## Why is the diffusion capacitance $g_0W^2/3D$ and not $g_0W^2/2D$?

**Question.** My silicon epitaxial diode has a neutral n-type base of width $W=$ 2 µm, a hole diffusion length $L=$ 50 µm and an ohmic back contact. Differentiating the stored charge gives me $g_0W^2/2D$, but the ac diffusion equation gives $g_0W^2/3D$. Which is the capacitance, and how does it scale with $W$, $L$ and frequency?

**Answer.** The terminal capacitance is $g_0W^2/3D$ when $W\ll L$ and $\omega W^2/D\ll1$. The contact accounts for the rest of the charge.

### Admittance

Take a p⁺-n junction with hole injection only, low injection, a field-free base, fixed $W$ and uniform $D$ and $\tau=L^2/D$. Depletion capacitance is excluded. With time factor $e^{j\omega t}$, the ac hole density obeys

$$D\tilde p''=(1/\tau+j\omega)\tilde p,\qquad \tilde p(0)=p_0\tilde v/V_T,\qquad \tilde p(W)=0,$$

where $p_0$ is the dc hole density at $x=0$ and $V_T=kT/q$. Hence

$$\tilde p=\tilde p(0)\frac{\sinh[(W-x)/L^*]}{\sinh(W/L^*)},\qquad L^*=\frac{L}{\sqrt{1+j\omega\tau}}.$$

The current $-qAD\tilde p'(0)$, for area $A$, gives

$$\frac{Y}{g_0}=\frac{\coth(W/L^*)/L^*}{\coth(W/L)/L}.$$

For $I=I_s(e^{V/V_T}-1)$, $g_0=(I+I_s)/V_T$.

### Scaling

$W,D,\tau,\omega$ contain two dimensions, so $Y/g_0$ depends on two groups: $w=W/L$ and $s=\omega\tau$. Their combination $\Theta=w^2s=\omega W^2/D$ contains no lifetime.

**Width.** Expanding $Y$ to first order in $\omega$ gives

$$C_d=\frac{g_0\tau}{2}\left(1-\frac{2w}{\sinh2w}\right).$$

- $w\ll1$: $C_d\simeq\dfrac{g_0W^2}{3D}\left(1-\dfrac{7w^2}{15}\right)$
- $w\gg1$: $C_d\simeq\dfrac{g_0\tau}{2}\left(1-4we^{-2w}\right)$

The leading terms meet at $w=\sqrt{3/2}$.

How wide can the base be before the capacitance stops growing as $W^2$? The plot shows the low-frequency $C_d$ in units of $g_0\tau$ against $w$, at fixed $g_0$ and $\tau$, together with the two leading terms. The full curve leaves the short-base line before the meeting point, where it reaches only 0.57 of their common value, and then levels off at the long-base limit.

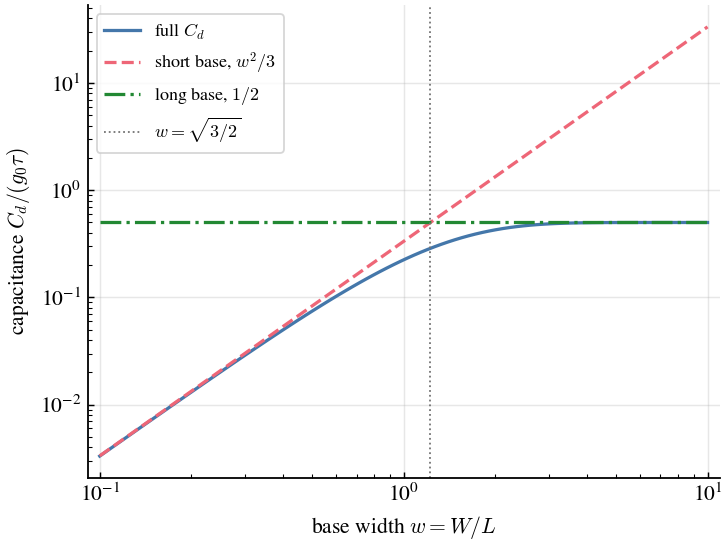

**Frequency.** For $w\ll1$, $Y/g_0\to\sqrt{j\Theta}\coth\sqrt{j\Theta}$; for $w\gg1$, $Y/g_0\to\sqrt{1+js}$.

| Base | Low frequency | High frequency |
|---|---|---|
| short | $1+\frac{j\Theta}{3}+\frac{\Theta^2}{45}-\frac{2j\Theta^3}{945}$ | $\sqrt{j\Theta}\,(1+2e^{-2\sqrt{j\Theta}})$ |
| long | $1+\frac{js}{2}+\frac{s^2}{8}-\frac{js^3}{16}$ | $\sqrt{js}\,\left(1+\frac{1}{2js}\right)$ |

With $C=\operatorname{Im}Y/\omega$, both high-frequency limits give $C\propto\omega^{-1/2}$. Equating the leading capacitances puts the crossover at $\Theta=9/2$ (short) or $s=2$ (long).

### Where the missing third goes

For $w\ll1$ and $\Theta\ll1$, the current entering at the junction is $g_0\tilde v(1+j\Theta/3)$, while that leaving at the contact is $g_0\tilde v(1-j\Theta/6)$. Their difference, $j\Theta g_0\tilde v/2$, charges the base. So the junction supplies two thirds of the charging current, and reduced outflow at the contact supplies one third.

### Your diode

Assume $D=$ 12 cm²/s, $T=$ 300 K and $I+I_s=$ 1 mA. For this model:

- $w=$ 0.0400, $\tau=$ 2.08 µs and $W^2/2D=$ 1.67 ns.
- $C_d=$ 42.9 pF. The finite-lifetime correction lowers it by 0.075 %.
- The long-base formula $g_0\tau/2$ would be too large by a factor of 938.
- The crossover $\Theta=9/2$ lies at $f=$ 215 MHz, where the full $Y$ gives 0.893 of the low-frequency capacitance.

At fixed $g_0$ and $D$, halving $W$ in the short-base limit quarters $C_d$ and quadruples the crossover frequency.